# Nitride thickness that collapses the barrier on n-AlGaN

**The question.** A vanadium contact on high-aluminium n-AlGaN reacts to form VN and leaves nitrogen vacancies in the semiconductor. Let the film be just thick enough for these vacancies to drop the whole band bending within a surface layer of thickness $a$. How does that thickness respond if the layer is halved, the band bending raised, the vacancy charge doubled, the profile tapered or background donors counted? What happens to the barrier if the film misses that thickness by a tenth?

**The premises.** The depth $x$ runs from the interface into the semiconductor, whose permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform. Charge is continuous and does not vary along the interface. The conduction-band edge $U(x)$ is an electron energy, taken as zero in all neutral material. The band bending $\phi=U(0)$ is therefore an energy too, and the interface holds it fixed whatever the vacancy density.

We use the depletion approximation: donors are ionised and free electrons absent down to a depth $w$, where $U$ and $U'$ vanish. The vacancies are donors of charge $+q$, with $q$ the elementary charge, and fill $0<x<a$ at uniform density $N$. Every nitrogen atom of the film comes from this layer and leaves one vacancy in it. The nitride has volume $\Omega$ per nitrogen atom, and its thickness $h$ means its volume per unit contact area. Background donors are left out until change 5.

**Band bending is a first moment of the charge.** For a positive charge density $q\,n(x)$, Poisson's equation reads $U''=q^2n/\varepsilon$. Multiply by $x$ and integrate by parts from $0$ to $w$. The term $xU'$ vanishes at both ends, which leaves

$$\phi=\frac{q^2}{\varepsilon}\int_0^w x\,n(x)\,dx. \tag{1}$$

Each charge thus contributes in proportion to its depth, which acts as its lever arm.

**Counting nitrogen gives the thickness.** With $n=N$ and $w=a$, equation (1) gives $\phi=q^2Na^2/2\varepsilon$. The layer has supplied $Na$ nitrogen atoms per unit area, so the required thickness $h_0=\Omega Na$ follows:

$$N=\frac{2\varepsilon\phi}{q^2a^2},\qquad h_0=\frac{2\varepsilon\phi\,\Omega}{q^2a}. \tag{2}$$

For fully depleted vacancies of charge $Zq$ and any profile with mean depth $\bar x$, the integral in (1) is $Z\bar x\,h/\Omega$. Hence

$$h=\frac{\varepsilon\phi\,\Omega}{Zq^2\bar x}, \tag{3}$$

which returns (2) for $Z=1$ and $\bar x=a/2$.

**What collapses is the width.** The height stays at $\phi$, and the barrier has the shape $U=\phi(1-x/a)^2$. Take an electron of energy zero in a parabolic band of effective mass $m$. Its WKB tunnelling factor is $e^{-G}$, with

$$G=\frac{2}{\hbar}\int_0^w\sqrt{2mU}\,dx,\qquad G_0=\frac{a\sqrt{2m\phi}}{\hbar} \tag{4}$$

for a general barrier and for this parabola, respectively.

**The reference case.** All numbers below belong to a model of the VN/AlGaN contact. Its assumed parameters are $\varepsilon_r$ = 9, $\phi$ = 2 eV, $a$ = 2 nm, $\Omega$ = 0.02 nm³, $m/m_e$ = 0.3 and a nitrogen site density of 5.0 × 10²² cm⁻³.

Equation (2) gives $N$ = 4.97 × 10²⁰ cm⁻³, or 0.99 % of the sites, and $h_0$ = 0.0199 nm. Equation (4) gives $G_0$ = 7.94. The thickness is less than a tenth of $\Omega^{1/3}$ = 0.271 nm, the edge of a cube holding one formula unit. The required nitride therefore amounts to a fraction of one layer of such cubes.

**Change 1: the vacancy layer is halved.** *Reasoning.* Every lever arm is halved, so twice as many vacancies are needed, and they occupy half the volume. A thinner layer thus demands a thicker film. The barrier keeps its height and shape at half the width.

*Calculation.* By (2) and (4), $h$ doubles to 0.0398 nm, $N$ quadruples to 1.99 × 10²¹ cm⁻³ and $G$ halves to 3.97. Eliminating $a$ shows that the product of thickness and exponent is independent of the layer thickness:

$$h_0G_0=\frac{2\varepsilon\Omega\sqrt{2m}\,\phi^{3/2}}{q^2\hbar}. \tag{5}$$

**Change 2: the band bending rises** to an assumed 2.5 eV. *Reasoning.* A larger moment is needed, so at fixed $a$ the film grows in proportion to $\phi$. The taller barrier also has a larger exponent. Restoring that exponent takes a thinner layer, which by change 1 costs nitride a second time.

*Calculation.* At fixed $a$, the thickness rises by 25 % and $G$ by 12 %. At fixed $G$, the layer must shrink as $\phi^{-1/2}$, to 1.79 nm. By (5) the thickness then grows as $\phi^{3/2}$, a rise of 40 %.

**Change 3: the vacancies are doubly charged.** *Reasoning.* Poisson's equation counts charges, whereas the film counts atoms. Half as many vacancies now supply the same charge density, so the film is halved and $U(x)$ is unchanged.

*Calculation.* Equation (3) with $Z=2$ and $\bar x=a/2$ gives $h$ = 0.00995 nm, with $G=G_0$.

**Change 4: the profile is tapered.** Let the vacancy density fall linearly from the interface to zero at $x=a$. *Reasoning.* Charge moves to shorter lever arms, so more of it is needed. The band edge then falls faster near the interface, so the exponent should decrease.

*Calculation.* For $n\propto1-x/a$ the mean depth is $a/3$, and (3) gives $h=\tfrac32h_0$ = 0.0298 nm. Two integrations of Poisson's equation give $U=\phi(1-x/a)^3$, so that

$$G=2G_0\int_0^1(1-s)^{3/2}\,ds=\tfrac45G_0,\qquad s=x/a.$$

The product $hG$ is $\tfrac65$ of the value in (5). At equal exponent, the tapered profile needs a fifth more nitride than the uniform one.

**Change 5: background donors are counted.** Add singly charged donors at an assumed uniform density $N_D$ = 1.0 × 10¹⁸ cm⁻³. *Reasoning.* They supply part of the charge without giving up nitrogen, so the film becomes thinner by their share of that charge.

*Calculation.* Let $N$ keep its reference value and write $\delta=N_D/N$. The vacancies need a density $N-N_D$, so $h=(1-\delta)h_0$, a decrease of 0.20 %, with $G=G_0$. Without any vacancies, these donors would drop $\phi$ over the width

$$W=\sqrt{\frac{2\varepsilon\phi}{q^2N_D}}=\frac{a}{\sqrt\delta},$$

which is 44.6 nm. The reaction thus lowers the exponent from $G_0W/a$ = 177 to 7.94.

**Change 6: the film misses its mark.** Keep the background donors and the layer thickness $a$, and let $h=rh_0$, so that the vacancy density is $rN$. *Reasoning.* A surplus narrows an already thin barrier according to an inverse square root. A deficit hands part of the band bending to the dilute background, which needs a great depth to build up its moment. The deficit should therefore have the larger effect.

*Calculation for a surplus.* For $r\ge1-\delta$ the depletion edge lies within the layer. Equation (1) gives $w=a/\sqrt{r+\delta}$, and the barrier is still a parabola, so $G=G_0w/a$. At $r$ = 1.1 the width is 1.91 nm and the exponent is 7.56, a decrease of 4.7 %.

*Calculation for a deficit.* For $r<1-\delta$ the edge lies beyond the layer. Equation (1) becomes $1=r+w^2/W^2$, so $w=W\sqrt{1-r}$. Within the layer,

$$U=\phi\left[r\left(1-\frac xa\right)^2+\frac{(w-x)^2}{W^2}\right],$$

and for $a<x<w$ the second term remains as a tail. Inserting both parts in (4) gives

$$\frac{G}{G_0}=2\int_0^1\sqrt{r(1-s)^2+\delta\left(\frac wa-s\right)^2}\,ds+\frac{(w-a)^2}{aW}.$$

At $r$ = 0.9 the depletion width is 14.1 nm. The tail starts at a height of 0.147 eV and contributes 13.0 to the exponent. This exceeds the contribution of the layer itself, which numerical integration puts at 9.20. The total, 22.2, is more than twice $G_0$.

**The responses side by side.**

| Change | $h/h_0$ | $G/G_0$ |
|---|---|---|
| Layer halved | 2.000 | 0.500 |
| Band bending raised, $a$ fixed | 1.250 | 1.118 |
| Band bending raised, $G$ fixed | 1.398 | 1.000 |
| Vacancy charge doubled | 0.500 | 1 |
| Profile tapered | 1.500 | 0.800 |
| Background donors counted | 0.998 | 1 |
| Film a tenth too thick, with background | 1.100 | 0.953 |
| Film a tenth too thin, with background | 0.900 | 2.802 |

In this model the deficit raises the exponent by more than ten times as much as the equal surplus lowers it. The thickness $(1-\delta)h_0$ is the threshold at which the tail disappears and the whole barrier lies within the vacancy layer.

The plot below shows $G/G_0$ and the tail's contribution to it against $r=h/h_0$, at fixed $a$ = 2 nm, $\phi$ = 2 eV and $N_D$ = 1.0 × 10¹⁸ cm⁻³. Above the threshold the exponent falls only slowly, as $(r+\delta)^{-1/2}$. Below it the exponent climbs steeply as the film thins, and the tail accounts for most of the rise.

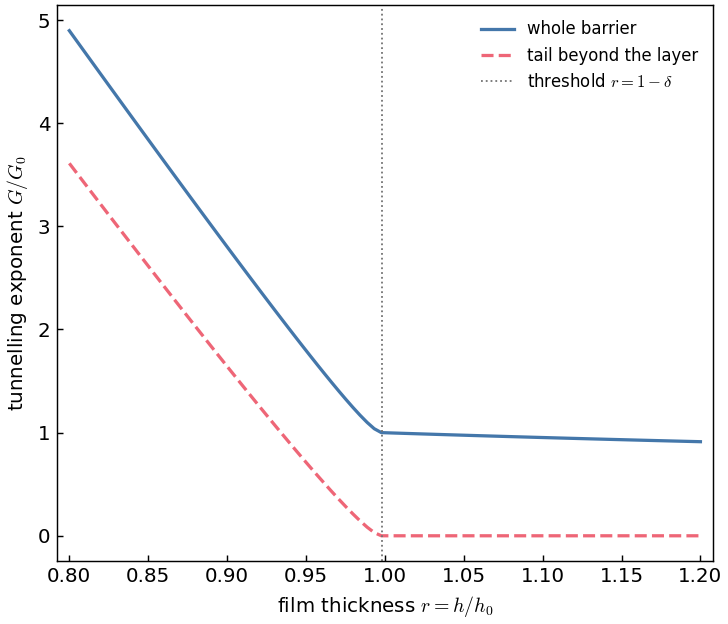

